## Appendix: Diffusivity and surface concentration from hydrogen uptake

**Model and data.** A thick Pd plate is modelled as the half-space $x>0$, free of hydrogen at $t=0$. For $t>0$ the concentration $c$ of H atoms obeys $\partial_t c=D\,\partial_x^2c$ with constant $D$, stays bounded, and is held at $c_0$ at $x=0$. The parameters $D$ and $c_0$ are to be inferred from the following data, made for this exercise, with independent errors.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Exposure time $t$ (s) | 600 | 2 |
| Uptake per unit area $M$ (mol/m²) | 0.175 | 0.003 |
| Depth $a$ (mm) | 0.200 | 0.004 |
| Part $N$ of the uptake lying deeper than $a$ (mol/m²) | 0.043 | 0.002 |

**Branch-cut inversion.** The transform $\tilde c=\int_0^\infty c\,e^{-st}dt$ satisfies $s\tilde c=D\,\partial_x^2\tilde c$, with bounded solution

$$\tilde c=\frac{c_0}{s}\,e^{-x\sqrt{s/D}}.$$

Take the principal root, cut along negative $s$, and close the Bromwich contour to the left. Since $|\tilde c|\le c_0/|s|$, the large arcs vanish by Jordan's lemma. The small circle around the origin contributes $c_0$. On the banks $s=re^{\pm i\pi}$ the root is $\sqrt s=\pm i\sqrt r$, so

$$\frac{c}{c_0}=1-\frac1\pi\int_0^\infty e^{-rt}\sin\!\left(x\sqrt{r/D}\right)\frac{dr}{r}
=1-\frac2\pi\int_0^\infty e^{-u^2}\,\frac{\sin 2\xi u}{u}\,du,$$

where $u=\sqrt{rt}$ and $\xi=x/(2\sqrt{Dt})$. The last integral vanishes at $\xi=0$ and has $\xi$-derivative $2\int_0^\infty e^{-u^2}\cos 2\xi u\,du=\sqrt\pi\,e^{-\xi^2}$. Hence

$$c=c_0\,\operatorname{erfc}\frac{x}{2\sqrt{Dt}}.$$

The surface flux and its time integral are

$$J=-D\,\partial_xc\big|_{x=0}=c_0\sqrt{\frac{D}{\pi t}},\qquad M=2c_0\sqrt{\frac{Dt}{\pi}}.$$

**Inferring the parameters.** Uptake readings at any number of times fix the product $c_0\sqrt D$ without separating its factors. Integrating the profile from $a$ to infinity gives a second relation, with $\eta=a/(2\sqrt{Dt})$:

$$\frac NM=g(\eta)=e^{-\eta^2}-\sqrt\pi\,\eta\operatorname{erfc}\eta .$$

Because $g(0)=1$, $g(\infty)=0$ and $g'=-\sqrt\pi\operatorname{erfc}\eta<0$, any ratio $0<N/M<1$ determines a unique $\eta$. Then

$$D=\frac{a^2}{4\eta^2t},\qquad c_0=\frac{\sqrt\pi\,\eta M}{a}.$$

The data give $N/M$ = 0.246 and $\eta$ = 0.646. The model plate therefore has $D$ = 4.0 × 10⁻¹¹ m²/s and $c_0$ = 1000 mol/m³.

The three profiles plotted for $t$ = 600 s enclose the same area $M$, because they share the product $c_0\sqrt D$, but they place very different parts of it beyond $a$ = 0.200 mm. That fraction is 0.033 for the pair $D/4$, $2c_0$ and 0.53 for the pair $4D$, $c_0/2$. Only the inferred pair reproduces the reading $N/M$ = 0.246.

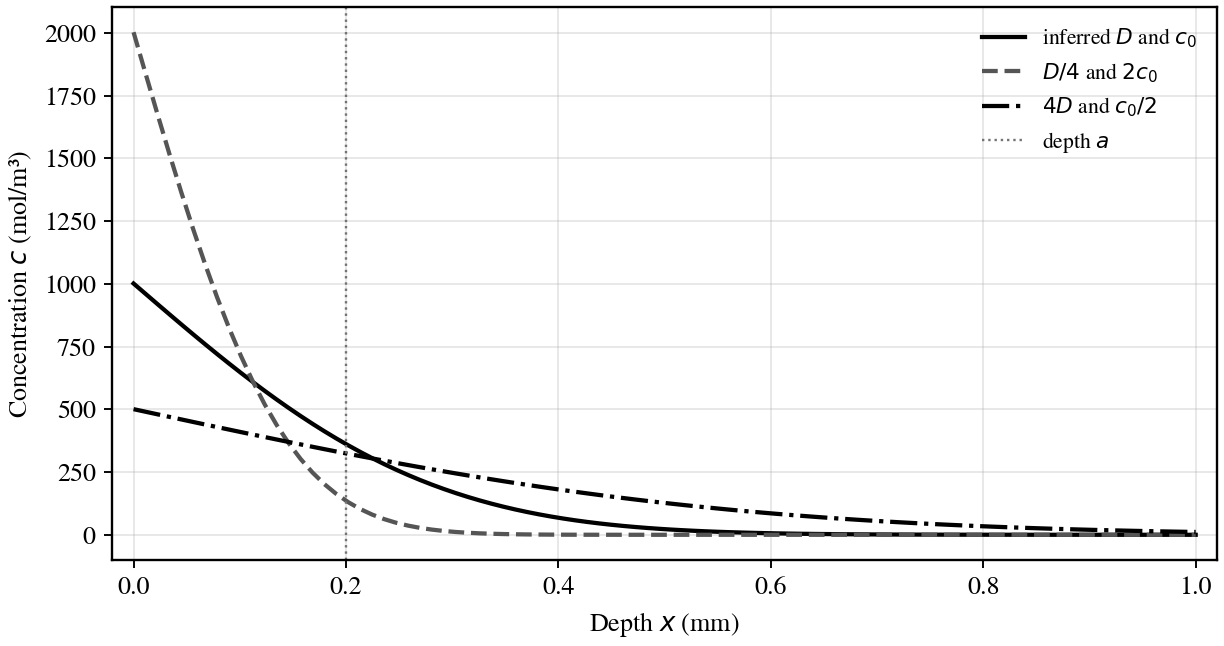

**Propagation of errors.** Let $\epsilon_X=\delta X/X$ denote a relative error and $\sigma_X$ its standard deviation, and work to first order. Define

$$k=-\frac{d\ln g}{d\ln\eta}=\frac{\sqrt\pi\,\eta\operatorname{erfc}\eta}{g(\eta)},$$

here equal to 1.68. Then $\epsilon_\eta=(\epsilon_M-\epsilon_N)/k$, and

$$\epsilon_D=\frac2k(\epsilon_N-\epsilon_M)+2\epsilon_a-\epsilon_t,\qquad
\epsilon_{c_0}=\Big(1+\frac1k\Big)\epsilon_M-\frac{\epsilon_N}{k}-\epsilon_a .$$

For independent data errors,

$$\sigma_D^2=\frac4{k^2}(\sigma_M^2+\sigma_N^2)+4\sigma_a^2+\sigma_t^2,\qquad
\sigma_{c_0}^2=\Big(1+\frac1k\Big)^2\sigma_M^2+\frac{\sigma_N^2}{k^2}+\sigma_a^2,$$

$$\operatorname{cov}(\epsilon_D,\epsilon_{c_0})=-\frac2k\Big(1+\frac1k\Big)\sigma_M^2-\frac{2}{k^2}\sigma_N^2-2\sigma_a^2 .$$

The relative uncertainties are 7.1% for $D$ and 4.4% for $c_0$, with correlation coefficient −0.93. The reading $N$ supplies the largest share of $\sigma_D^2$, namely 60%.

In the product $c_0\sqrt D$ the errors of $N$ and $a$ cancel:

$$\epsilon_{c_0}+\tfrac12\epsilon_D=\epsilon_M-\tfrac12\epsilon_t .$$

Its relative uncertainty, 1.7%, is smaller than that of either $c_0$ or $\sqrt D$.